# Overdispersion of codeword errors: limits, scaling and crossovers

A codeword of $n$ bits is read once, and $K$ counts its wrong bits before decoding. The raw error rate $\theta$ varies between codewords with the beta density

$$f(\theta)=\frac{\theta^{a-1}(1-\theta)^{b-1}}{B(a,b)},\qquad a,b>0,$$

where $B$ is Euler's beta function. Given $\theta$, the bits of the codeword fail independently, each with probability $\theta$. With the concentration $s=a+b$ and the mean rate $p=a/s$, the count has mean $np$ and variance

$$\operatorname{Var}K=np(1-p)\,D,\qquad D=1+\frac{n-1}{a+b+1}=\frac{s+n}{s+1}.\tag{1}$$

The dispersion factor $D$ is the ratio of the variance to the binomial value $np(1-p)$. It exceeds one for $n\ge2$ and equals one for a single bit.

All numbers below belong to a model of four-bit NAND sampled across several wafers. A codeword lies within one page and takes that page's rate, and the pages of one type, pooled over the wafers, have beta-distributed rates. The assumed parameters are $n=$ 32768, $a=$ 20 and $s=$ 4000. They give $p=$ 0.00500, a mean count of 163.8 and $D=$ 9.19. The standard deviation of the count is 38.7, against the binomial 12.8.

## At "given θ": the source of the excess

Angle brackets denote averages over $f$. The moments $\langle\theta^j\rangle=B(a+j,b)/B(a,b)$ give $\langle\theta\rangle=p$ and $\langle\theta^2\rangle=a(a+1)/[s(s+1)]$, so the rate has the variance

$$\sigma^2=\frac{p(1-p)}{s+1}.\tag{2}$$

At fixed $\theta$ the count is binomial, with mean $n\theta$ and variance $n\theta(1-\theta)$. The law of total variance adds the average of this variance to the variance of this mean:

$$\operatorname{Var}K=n\left[p(1-p)-\sigma^2\right]+n^2\sigma^2=np(1-p)+n(n-1)\sigma^2.\tag{3}$$

Inserting (2) gives (1). Equation (3) uses two moments of the rate and no other property of $f$, so it holds for any distribution of rates on $[0,1]$.

The factor $n(n-1)$ counts ordered pairs of bits. Two bits of one codeword are both wrong with probability $\langle\theta^2\rangle$, so their error indicators have covariance $\sigma^2$ and correlation coefficient $\rho=1/(s+1)$. Bits that are independent at a given rate are thus correlated in the pooled population. In the model $\rho=$ 2.50 × 10⁻⁴, and $D=1+(n-1)\rho$ adds this correlation once for each of a bit's $n-1$ partners.

## At the symbols: dimensions and invariants

Every quantity in (1) is a pure number, so physical units place no constraint on $D$. A formal dimension serves instead: assign "bit" to $n$ and $s$, and "per bit" to $p$. A change of this unit is the rescaling $(n,s,p)\to(\lambda n,\lambda s,p/\lambda)$. Three parameters and one rescaling leave two independent invariants, which can be chosen among

$$\mu=np,\qquad a=sp,\qquad x=\frac ns=\frac\mu a.$$

The invariant $a$ sets the relative spread $c=\sigma/p$ of the rate, since (2) gives $c^2=(1-p)/(a+p)$, which tends to $1/a$ as $p\to0$. The model has $c=$ 0.223 and $x=$ 8.19.

The combinations $1-p$ and $s+1$ break the scaling. Writing $s+1=s(1+p/a)$ in (1) isolates their effect:

$$\operatorname{Var}K=\mu(1+x)\,\frac{1-p}{1+p/a}=\left(\mu+\frac{\mu^2}{a}\right)\left[1-\left(1+\frac1a\right)p+O(p^2)\right].\tag{4}$$

For $p\ll1$ and $p\ll a$, populations with equal $\mu$ and $a$ therefore share their variance to leading order, whatever their codeword length. In the model the scaling form $\mu+\mu^2/a$ gives 1506, the correction lowers it by 0.525 percent, and (1) gives 1498.

The whole distribution has a scaling limit too. With the rising factorial $(a)_k=a(a+1)\cdots(a+k-1)$, averaging the binomial probability over $f$ gives the probability of $k$ errors,

$$P_k=\binom nk\frac{B(a+k,\,b+n-k)}{B(a,b)}=\binom nk\frac{(a)_k\,(b)_{n-k}}{(s)_n}.\tag{5}$$

Let $\lambda\to\infty$ at fixed $k$. Then $\binom nk\sim n^k/k!$ and $(b)_{n-k}/(s)_n\sim s^a/(s+n)^{a+k}$, so

$$P_k\to\frac{(a)_k}{k!}\,\frac{x^k}{(1+x)^{a+k}}.$$

This is the negative binomial distribution, and it contains the two invariants alone.

## At "n bits": short and long codewords

Hold $a$ and $b$ fixed. The excess variance equals the binomial variance when $D=2$, that is, at the length

$$n_\times=s+2,$$

which is 4002 bits in the model. For $n\ll n_\times$ the standard deviation is the binomial one multiplied by

$$\sqrt D=1+\frac{n-1}{2(s+1)}+\dots,$$

with a remainder of second order in $(n-1)/(s+1)$.

For long codewords the natural variable is the observed error fraction $K/n$. Equations (1) and (2) give

$$\operatorname{Var}\frac Kn=\sigma^2\left(1+\frac sn\right),\qquad \sqrt{\operatorname{Var}\frac Kn}=\sigma\left(1+\frac{s}{2n}-\frac{s^2}{8n^2}+\dots\right),\tag{6}$$

where the series converges for $n>s$. The spread of $K/n$ tends to $\sigma$ and does not vanish. By the first term of (3), the mean square of $K/n-\theta$ is $[p(1-p)-\sigma^2]/n=s\sigma^2/n$. A long codeword therefore measures the rate of its own page, and $x=n/s$ is the ratio of the page-to-page variance to this counting noise.

Equation (6) joins the short and long limits, as the plot of the standard deviation of $K/n$ divided by $p$ shows for fixed $a=$ 20 and $s=$ 4000. Well below $n_\times=$ 4002 bits the spread follows the binomial line, which falls as $n^{-1/2}$. Beyond the crossover it levels off at the page-to-page value $c=$ 22.3 percent, while the binomial spread keeps falling.

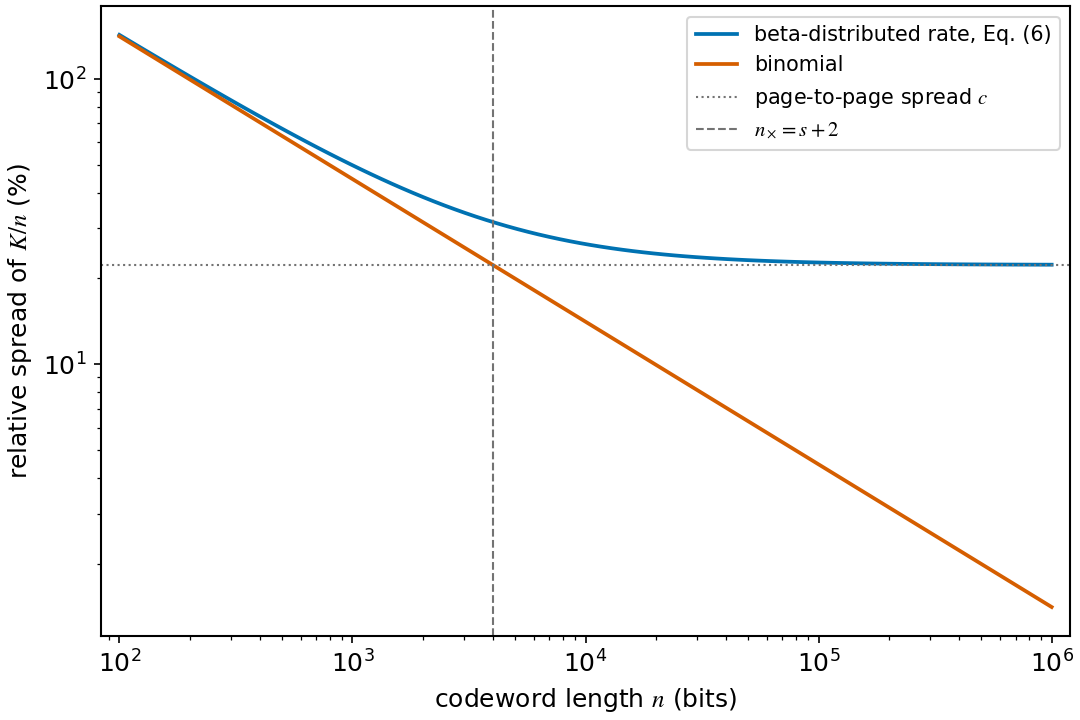

Define $n_{\rm eff}$ as the number of independent bits that would estimate $p$ with the same variance as one codeword. Then

$$n_{\rm eff}=\frac nD=\frac{s+1}{1+s/n}=(s+1)\left(1-\frac sn+\dots\right),$$

which stays below $s+1$ at every length. The table follows the model's rate distribution through the crossover; "spread" is the standard deviation of $K$ divided by its mean.

| $n$ | $D$ | Spread (%) | Binomial spread (%) | $n_{\rm eff}$ |
|---|---|---|---|---|
| 512 | 1.13 | 66.2 | 62.3 | 454 |
| 4096 | 2.02 | 31.4 | 22.0 | 2024 |
| 32768 | 9.19 | 23.6 | 7.79 | 3566 |
| 262144 | 66.5 | 22.5 | 2.76 | 3941 |

## At "concentration": three regimes

Now hold $n$ and $p$ fixed. The factor $D=(s+n)/(s+1)$ falls monotonically from $n$ to one as $s$ grows, and its expansions are

$$D=\begin{cases}n-(n-1)s+O(s^2), & s\ll1,\\[4pt] \dfrac ns\left(1+\dfrac sn-\dfrac1s+\dots\right), & 1\ll s\ll n,\\[8pt] 1+\dfrac{n-1}{s}-\dfrac{n-1}{s^2}+\dots, & s\gg n.\end{cases}$$

For $n>4$ two crossovers separate them: $D=n/2$ at $s=n/(n-2)$, and $D=2$ at $s=n-2$. The model lies between the two. There the leading term $n/s$ gives 8.19, and the corrections bring it to 9.19.

The limit $s\to0$ can be read from (5). For $1\le k\le n-1$ the three rising factorials become $a\,(k-1)!$, $b\,(n-k-1)!$ and $s\,(n-1)!$ to leading order, so

$$P_k=s\,p(1-p)\,\frac{n}{k(n-k)}+O(s^2).$$

The probability drains from the intermediate counts into $k=0$ and $k=n$, and the mean $np$ fixes their limiting weights as $1-p$ and $p$. The codeword is then wholly right or wholly wrong, with variance $n^2p(1-p)$.

## At "the binomial value": the tail departs before the variance

For large $s$, write $(a)_k=a^k\prod_{j=0}^{k-1}(1+j/a)$ and treat the other two rising factorials of (5) in the same way. The powers combine into the binomial probability $P_k^{(0)}=\binom nk p^k(1-p)^{n-k}$. Expanding the logarithms of the products at fixed $n$, $p$ and $k$ gives

$$\ln\frac{P_k}{P_k^{(0)}}=\frac1{2s}\left[\frac{k(k-1)}{p}+\frac{(n-k)(n-k-1)}{1-p}-n(n-1)\right]+O(s^{-2}).$$

With the binomial variance $v=np(1-p)$ and the standardised count $z=(k-np)/\sqrt v$, this becomes

$$\ln\frac{P_k}{P_k^{(0)}}=\frac x2\left[z^2-1-\frac{(1-2p)\,z}{\sqrt v}\right]+O(s^{-2}).\tag{7}$$

For $v\gg1$ the correction removes probability from $|z|<1$ and adds it outside. For $|z|\gg1$ its size is close to $xz^2/2$. The variance is thus near its binomial value when $x\ll1$, whereas a small correction in the tail requires $x\ll2/z^2$.

Take the model's $n$ and $p$, and a count at $z=$ 6. The first-order term of (7) reaches one at $x=$ 0.0579. At that concentration the variance exceeds the binomial value by 5.79 percent.

## At "mean rate": two ways to make errors rare

Exchanging $a$ with $b$ maps $p$ to $1-p$ and $K$ to $n-K$ and leaves $D$ unchanged, so the limit $p\to1$ follows from the limit $p\to0$. At fixed $n$, the latter depends on what else is held fixed.

**Fixed $a$.** The relative spread $c$ tends to a constant, and $s=a/p$ grows. Then

$$D-1=\frac{(n-1)p}{a+p}=\frac{(n-1)p}{a}\left(1-\frac pa+\dots\right).$$

The excess vanishes linearly with $p$, and $D=2$ at $p_\times=a/(n-2)$. For long codewords this is the rate at which the mean count reaches $a$. The model has $p_\times=$ 6.10 × 10⁻⁴. If wear or retention loss is taken to double its $p$ at fixed $a$, the factor $D$ rises from 9.19 to 17.4.

**Fixed $s$.** Now $D$ does not depend on $p$ at all, while $c^2=(1-p)/[p(s+1)]$ diverges. From (5), the probability of an error-free codeword is

$$P_0=\prod_{j=0}^{n-1}\left(1-\frac{a}{s+j}\right)=1-aH+O(a^2),\qquad H=\sum_{j=0}^{n-1}\frac1{s+j}.$$

The mean count among the codewords that contain an error is $np/(1-P_0)$, which tends to $x/H$. Comparison of the sum with an integral gives $\ln(1+x)<H<\ln(1+x)+1/s$, so for $s\gg1$ this mean is close to $x/\ln(1+x)$. With the model's $n$ and $s$ that is 3.69 errors per affected codeword, however rare the affected codewords become. The binomial distribution gives one error in the same limit.

## At "several wafers": what further sampling gains

Draw $W$ wafers independently, then $m$ pages independently from each, and read one codeword per page. Let $\sigma_W^2$ be the variance of the wafer mean rates and $\sigma_P^2$ the average variance of the page rates within a wafer. The law of total variance gives $\sigma^2=\sigma_W^2+\sigma_P^2$. What follows uses these moments and requires no beta form for the individual wafers.

The estimate $\hat p$ is the total error count divided by $Wmn$. Its error is the sum of three uncorrelated parts. The wafer deviations are averaged over $W$ draws, while the page deviations and the counting noise of (6) are averaged over $Wm$ draws:

$$\operatorname{Var}\hat p=\frac{\sigma_W^2}{W}+\frac{\sigma_P^2+s\sigma^2/n}{Wm}=\frac{\sigma_W^2}{W}\left(1+\frac{m_\times}{m}\right),\qquad m_\times=\frac{\sigma_P^2+s\sigma^2/n}{\sigma_W^2}.\tag{8}$$

For $m\ll m_\times$ the variance falls as $1/(Wm)$, with the relative correction $m/m_\times$. For $m\gg m_\times$ the standard error is $(\sigma_W/\sqrt W)\,[1+m_\times/(2m)+\dots]$, and its leading term is set by the number of wafers.

Assume that the wafer means have the relative spread $\sigma_W/p=$ 0.1. They then carry 20.1 percent of $\sigma^2$, and $m_\times=$ 4.58. For a sample of 5 wafers with 1000 codewords each, (8) gives a relative standard error of 4.48 percent. Treating the codewords as independent, each with the variance (1), would give 0.334 percent. Treating all bits as independent would give 0.110 percent. Equation (1) describes one codeword drawn at random; (8) also contains the covariance between codewords of the same wafer.

## At "four-bit": pooling the page types

A four-bit cell has sixteen threshold-voltage levels with fifteen boundaries between them. Label the levels by a Gray code, so that neighbours differ in one bit, and assign each of the four bits to its own page type. Assume that the levels are equally occupied and that cells are misread independently. A cell is read as each adjacent level with probability $q\le1/2$, and as no more distant level.

Each boundary is then crossed with probability $2q/16$ per cell, and the crossing corrupts the bit that changes there. A page type whose bit changes at $r$ boundaries has the rate $\theta=rq/8$. The four values of $r$ sum to fifteen, so with equal sampling of the types their squared relative spread is

$$c_r^2=\frac{4\sum r^2}{15^2}-1.$$

Let $q$ vary independently of the page type with the relative spread $c$, and choose its mean so that the pooled rate is again $p$. Second moments of independent factors multiply. Together with (3) this gives

$$1+c_{\rm tot}^2=(1+c^2)(1+c_r^2),\qquad D=1+\frac{(n-1)\,p\,c_{\rm tot}^2}{1-p}.$$

The two sources contribute equally at $c_r=c$. The reflected binary code has $r=1,2,4,8$ and $c_r=$ 0.715, above this crossover, and pooling its page types gives $D=$ 97.5. The code with the hexadecimal labels 0, 1, 3, B, F, 7, 5, 4, 6, 2, A, E, C, D, 9, 8 has $r=4,4,4,3$ and $c_r=$ 0.115, below the crossover, and gives $D=$ 11.5. At equal mean rate, the pooled dispersion thus depends on the labelling of the levels.

## At "between codewords": variation inside a codeword

Suppose instead that bit $i$ has a fixed rate $\theta_i$, that the same pattern with mean $p$ recurs in every codeword, and that the bits fail independently. Their variances add:

$$\operatorname{Var}K=\sum_i\theta_i(1-\theta_i)=np(1-p)-\sum_i(\theta_i-p)^2.$$

A fixed uneven pattern lowers the variance below the binomial value. The excess in (1) comes from a random rate that many bits share.

Interleaving reduces the sharing. Spread a codeword in equal parts over $L$ independently drawn pages of one wafer, with $L$ a divisor of $n$. Each bit shares its wafer with $n-1$ others and its page with $n/L-1$ others. Summing the covariances gives

$$D_L=1+\frac{(n-1)\,\sigma_W^2+(n/L-1)\,\sigma_P^2}{p(1-p)},$$

which is (1) at $L=1$. The page term falls to the size of the wafer term at $L_\times=n\sigma_P^2/[\sigma_P^2+(n-1)\sigma_W^2]$, which is 3.97 in the model. An assumed $L=$ 8 gives $D_L=$ 3.46. At $L=n$ the page term vanishes, and the shared wafer leaves $D_L=$ 2.65.

## At "before decoding": the floor of the failure probability

Return to one page per codeword and the density $f$. Assume a decoder that succeeds for $K\le t$ and fails for $K>t$, with $0\le t<n$. Represent the errors by $n$ independent numbers uniform on $[0,1]$, a bit being wrong when its number lies below $\theta$. The decoder fails when the $(t+1)$-th smallest number, $U$, lies below $\theta$. This order statistic is independent of $\theta$ and has a beta distribution with parameters $t+1$ and $n-t$. Its mean is $\tau=(t+1)/(n+1)$, and by (2) its variance is $\tau(1-\tau)/(n+2)$. The failure probability is therefore the average over $U$

$$P_F=\mathrm E\,[S(U)],\qquad S(u)=\int_u^1f(\theta)\,d\theta.\tag{9}$$

For integer $a$ and $b$, the same order-statistic argument applied to $\theta$ gives $S(u)=\sum_{j=0}^{a-1}\binom{s-1}{j}u^j(1-u)^{s-1-j}$.

Let $n$ grow at fixed $\tau$, and expand $S(U)$ about $\tau$. The linear term averages to zero, the second derivative is $S''=-f'$, and the third and fourth central moments of $U$ are $O(n^{-2})$. Hence

$$P_F=S(\tau)\left[1+\frac{n_T}{n+2}+O(n^{-2})\right],\qquad n_T=\frac{\tau(1-\tau)f(\tau)}{2S(\tau)}\left[\frac{b-1}{1-\tau}-\frac{a-1}{\tau}\right].\tag{10}$$

If every page had the same rate $p<\tau$, the failure probability would be $\Pr(U<p)$, which tends to zero by Chebyshev's inequality. With beta-distributed rates it tends to the positive floor $S(\tau)$, the fraction of pages whose rate exceeds $\tau$. Where $f$ is falling, $n_T$ is positive and the floor is approached from above. The first correction equals the floor at $n+2=n_T$.

For an assumed $t=$ 320 the model has $\tau=$ 0.00980 and these failure probabilities:

| Description of the count | $P_F$ |
|---|---|
| Binomial with rate $p$ | 9.65 × 10⁻²⁸ |
| Gaussian with mean $np$ and variance (1), cut at $t+1/2$ | 2.59 × 10⁻⁵ |
| Floor $S(\tau)$ | 2.61 × 10⁻⁴ |
| Floor with the first correction of (10) | 4.35 × 10⁻⁴ |
| Beta-distributed rate, from (9) | 4.79 × 10⁻⁴ |

The Gaussian has the same mean and variance as the model's count, yet its failure probability is smaller by a factor of 18.5, so these two moments do not determine $P_F$. The tail crossover lies at $n_T=$ 2.18 × 10⁴ bits, which is 5.45 times the variance crossover $n_\times$. For lengths between the two, page-to-page variation supplies most of the variance of the count, while the counting-noise correction in (10) is still larger than the floor itself.